## Appendix: Timing multipliers as a conserved flow in a Wallace tree

### Circuit, units and conventions

A Wallace tree reduces nine partial-product rows to two with four levels of full adders. Each column $j$ holds three adders $A_1,A_2,A_3$ on the first level, two adders $B_1,B_2$ on the second, one adder $C$ on the third and one adder $E$ on the fourth. A sum bit stays in its column, and a carry bit moves to column $j+1$. The model has $M$ = 32 columns closed into a ring, so that the carries of the last column enter the first and all columns are alike. The wiring is:

- $B_1$ takes the three sums of the $A_i$ in its own column, and $B_2$ takes the three carries of the $A_i$ in the previous column.
- $C$ takes the sums of $B_1$ and $B_2$ and the carry of $B_1$ from the previous column.
- $E$ takes the sum of $C$, the carry of $C$ from the previous column, and the carry of $B_2$ from the previous column. This last connection skips the third level and is called the bypass.

Times are measured in the delay unit $\tau$ of logical effort, assumed to be 5 ps, and capacitances in a freely chosen reference $C_0$. Adder $i$ has input capacitance $x_i C_0$ and is treated as one stage with logical effort $g$ and parasitic delay $p$. Each adder drives a fixed wire load $C_L$, and the input capacitance of the next adder is left out of the load. The delay from any input to either output is then

$$d_i=p+\frac{k}{x_i},\qquad k=\frac{gC_L}{C_0}.$$

The assumed values are $g$ = 4, $C_L/C_0$ = 5 and $p$ = 6, which give $k$ = 20.

The task is to minimise the total input capacitance $X=\sum_i x_i$ (in units of $C_0$) while every output is ready by a required time of 250 ps, that is $\theta$ = 50 in units of $\tau$.

### Conservation and slack

Let $a_i$ be the arrival time at adder $i$, meaning a time by which all its inputs are ready. The primary inputs arrive at time 0. The constraints are $0\le a_i$ on the first level, $a_i+d_i\le a_j$ for each connection $i\to j$, and $a_i+d_i\le\theta$ for the adders $E$. Each constraint is an arc of the timing graph and has a multiplier $\lambda\ge 0$. The two outputs of an adder $E$ share one constraint. The Lagrangian is

$$\mathcal L=\sum_i x_i+\sum_{i\in A}\lambda_{0i}(0-a_i)+\sum_{i\to j}\lambda_{ij}(a_i+d_i-a_j)+\sum_{i\in E}\lambda_{i\theta}(a_i+d_i-\theta).$$

The arrival time $a_m$ of an adder occurs with a plus sign on each arc that leaves $m$ and with a minus sign on each arc that enters it. Since $a_m$ is free, $\partial\mathcal L/\partial a_m=0$ gives

$$\sum_{\text{arcs into }m}\lambda=\sum_{\text{arcs out of }m}\lambda\equiv\Lambda_m .$$

This is the conservation law: the multipliers form a flow from the primary inputs to the outputs, and $\Lambda_m$ is the flow through adder $m$. Complementary slackness adds that each multiplier times the slack of its arc is zero, so an arc with slack carries no flow.

The bypass is such an arc. The adder $B_2$ that feeds it also feeds the adder $C$ in its own column, and the carry of that $C$ enters the same adder $E$ as the bypass. Hence $a_E\ge a_C+d_C\ge a_{B_2}+d_{B_2}+d_C$. The bypass has a slack of at least $d_C>0$, whatever the sizes are, and its multiplier is zero.

Let $\Lambda$ be the sum of the multipliers at all outputs, and let $\varphi=\Lambda/M$ be the share of one column. The following assignment obeys both rules.

| Arc | Multiplier |
|---|---|
| primary inputs → each $A_i$ | $\varphi/3$ |
| sum of each $A_i$ → $B_1$ | $\varphi/6$ |
| carry of each $A_i$ → $B_2$ | $\varphi/6$ |
| sum of $B_1$ → $C$ | $\varphi/4$ |
| carry of $B_1$ → $C$ | $\varphi/4$ |
| sum of $B_2$ → $C$ | $\varphi/2$ |
| carry of $B_2$ → $E$ (bypass) | $0$ |
| sum of $C$ → $E$ | $\varphi/2$ |
| carry of $C$ → $E$ | $\varphi/2$ |
| $E$ → outputs | $\varphi$ |

The flow through one adder is $\varphi/3$ on the first level, $\varphi/2$ on the second, and $\varphi$ on the third and fourth. With $n_1=3$, $n_2=2$, $n_3=n_4=1$ adders per column, this reads $\Lambda_l=\Lambda/(n_lM)$ for an adder on level $l$. The conservation law leaves the total $\Lambda$ open.

### A wrong attempt

**The derivation in this section is wrong, and so is its answer.**

> **Step 1.** Stationarity in the size of adder $i$ gives $1-\Lambda_i k/x_i^2=0$, hence $x_i=\sqrt{k\Lambda_i}$.
>
> **Step 2.** With the multipliers in the table, an adder on level $l$ carries $\Lambda_l=\Lambda/(n_lM)$.
>
> **Step 3.** The multipliers at the outputs sum to one, $\Lambda=1$.
>
> **Step 4.** The sizes are therefore $x_l=\sqrt{k/(n_lM)}$, and the least total capacitance that meets the required time is
>
> $$X_{\text{wrong}}=M\sum_l n_lx_l=S\sqrt{kM},\qquad S=\sum_l\sqrt{n_l}=\sqrt3+\sqrt2+2 .$$
>
> For the given tree this is $X_{\text{wrong}}$ = 130.

### The symptom

The required time $\theta$ does not occur in the answer. The attempt would give the same sizes for a fast multiplier and for a slow one.

Inserting the sizes into the delay model confirms the fault. The delay through the four levels is

$$\theta_{\text{wrong}}=4p+\sum_l\frac{k}{x_l}=4p+S\sqrt{kM},$$

which is 154 in units of $\tau$, against the required 50. The timing constraints are violated, so the sizing is not even a candidate for the minimum.

Two further checks point to the same place.

- **More columns.** Doubling $M$ adds columns with the same loads and the same required time. The attempt answers by shrinking every adder by the factor $1/\sqrt2$, which makes every column slower.
- **Another reference capacitance.** The physical input capacitance in the attempt is $C_0x_l=\sqrt{gC_LC_0/(n_lM)}$. It depends on $C_0$, which is a mere choice of unit.

### The faulty line

Steps 1 and 2 are correct, and Step 4 follows from them and Step 3. The fault is Step 3, $\Lambda=1$.

To see where such a condition comes from, replace the fixed $\theta$ by a free variable $t$, with $a_i+d_i\le t$ at the outputs, and add $\gamma t$ to the objective. The terms of the Lagrangian that contain $t$ are $\gamma t-\Lambda t$, and stationarity in $t$ gives

$$\Lambda=\gamma .$$

When the maximum delay itself is the objective, $\gamma=1$ and the output multipliers sum to one. In the present task $\theta$ is a constant. There is no derivative with respect to it to set to zero, and the equation for $\Lambda$ is absent.

The minimum-delay problem shows what else the attempt left out. There, $t$ is minimised subject to a capacitance budget $\sum_ix_i\le X_0$, and the budget has its own multiplier $\nu$. Stationarity in the sizes reads $\nu-\Lambda_ik/x_i^2=0$, so that

$$\Lambda=1,\qquad x_i=\sqrt{\frac{k\Lambda_i}{\nu}},\qquad \nu=\frac{kMS^2}{X_0^2},$$

where the last equation comes from spending the whole budget. The attempt took $\Lambda=1$ from this problem and the coefficient 1 of $x_i$ from the minimum-capacitance problem. The two together belong to a third problem, the minimisation of $X+t$, in which one $C_0$ is traded for one $\tau$.

### The mended derivation

Steps 1 and 2 stand, and $\Lambda$ is kept as an unknown:

$$x_l=\sqrt{\frac{k\Lambda}{n_lM}} .$$

The missing equation is complementary slackness at the outputs. Positive sizes require $\Lambda>0$, so the output constraints, which carry the multiplier $\varphi>0$, hold with equality. The arcs with positive multipliers on the way there are tight as well, and the delays of the four levels add up to $\theta$:

$$4p+\sum_l\frac{k}{x_l}=4p+S\sqrt{\frac{kM}{\Lambda}}=\theta .$$

For $\theta>4p$ this gives

$$\boxed{\;\Lambda=\frac{kMS^2}{(\theta-4p)^2}\;}$$

and, after insertion into the sizes,

$$x_l=\frac{kS}{(\theta-4p)\sqrt{n_l}},\qquad X=M\sum_l n_lx_l=\frac{kMS^2}{\theta-4p}.$$

This point is the global minimum. The objective is linear, and each constraint function, such as $a_i+p+k/x_i-a_j$, is convex for $x_i>0$. For such a problem, a feasible point with non-negative multipliers that satisfies stationarity and complementary slackness is a minimiser. The arrival times $a_l=\sum_{l'<l}d_{l'}$, the sizes above and the table of multipliers form such a point.

The result passes the checks that the attempt failed. The sizes depend on $\theta$ and not on $M$. The physical capacitance $C_0x_l$ contains $C_0k=gC_L$ and is free of the reference $C_0$.

The value of $\Lambda$ also has a meaning. Differentiating $X$ gives

$$-\frac{dX}{d\theta}=\frac{kMS^2}{(\theta-4p)^2}=\Lambda ,$$

so the output multipliers sum to the rate at which capacitance is saved when the required time is relaxed. In physical units this rate is $\Lambda C_0/\tau$, a capacitance per time. For the given tree $\Lambda$ = 25.1. Relaxing $\theta$ by one full unit $\tau$ saves 24.1 $C_0$, whereas $\Lambda=1$ would promise a saving rate of one $C_0$ per $\tau$.

The minimum-delay problem agrees with this. If its budget $X_0$ is set to the $X$ found here, its multiplier becomes $\nu=kMS^2/X^2=1/\Lambda$, and its sizes coincide with those above. Its output multipliers sum to one because all multipliers have been divided by $\Lambda$, including the coefficient of the capacitance.

### Size of the error in the multiplier

Each size in the attempt differs from the correct one by the same factor:

$$\frac{x_{l,\text{wrong}}}{x_l}=\frac{X_{\text{wrong}}}{X}=\frac1{\sqrt\Lambda},\qquad \frac{\theta_{\text{wrong}}-4p}{\theta-4p}=\sqrt\Lambda=\frac{S\sqrt{kM}}{\theta-4p}.$$

For the given tree $\sqrt\Lambda$ = 5.01. The sizes and stage delays are as follows.

| Level | Adders per column | $x_l$ correct | $x_l$ wrong | $d_l/\tau$ correct | $d_l/\tau$ wrong |
|---|---|---|---|---|---|
| 1 | 3 | 2.29 | 0.456 | 14.8 | 49.8 |
| 2 | 2 | 2.80 | 0.559 | 13.1 | 41.8 |
| 3 | 1 | 3.96 | 0.791 | 11.1 | 31.3 |
| 4 | 1 | 3.96 | 0.791 | 11.1 | 31.3 |

The totals are:

| Quantity | Correct | Wrong |
|---|---|---|
| sum of output multipliers $\Lambda$ | 25.1 | 1 |
| total input capacitance $X$, in $C_0$ | 652 | 130 |
| delay of the tree, in ps | 250 | 771 |

The attempt provides 20.0 % of the capacitance that the task needs, and the tree takes 3.08 times the required time.

In the given tree, more columns enlarge the error. A total flow of one, spread over more columns, leaves less for each adder, while the flow that an adder needs, $\Lambda_l=x_l^2/k$, does not depend on $M$. The factor $\sqrt\Lambda$ therefore grows as $\sqrt M$.

The direction of the error depends on the required time. For $\theta<4p+S\sqrt{kM}$, as here, $\Lambda>1$ and the attempt makes the adders too small. For a larger $\theta$, $\Lambda<1$ and it makes them too large, which wastes capacitance. At $\theta=4p+S\sqrt{kM}$ the sum is one by coincidence, and the two sizings agree.

The total input capacitance $X$, in units of $C_0$, is plotted on a logarithmic scale against the required time in ps, with $M$ = 32, $k$ = 20, $p$ = 6 and $\tau$ = 5 ps held fixed. The correct capacitance falls as the required time is relaxed, while the attempt stays at 130 throughout. The two curves cross at 771 ps: to the left of this point the attempt provides too little capacitance, and to the right too much.

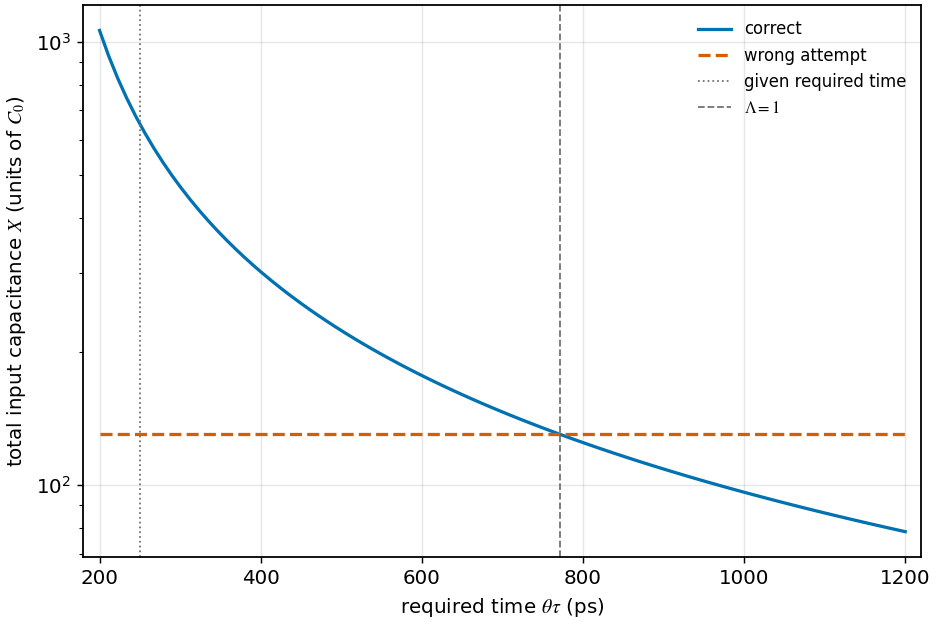

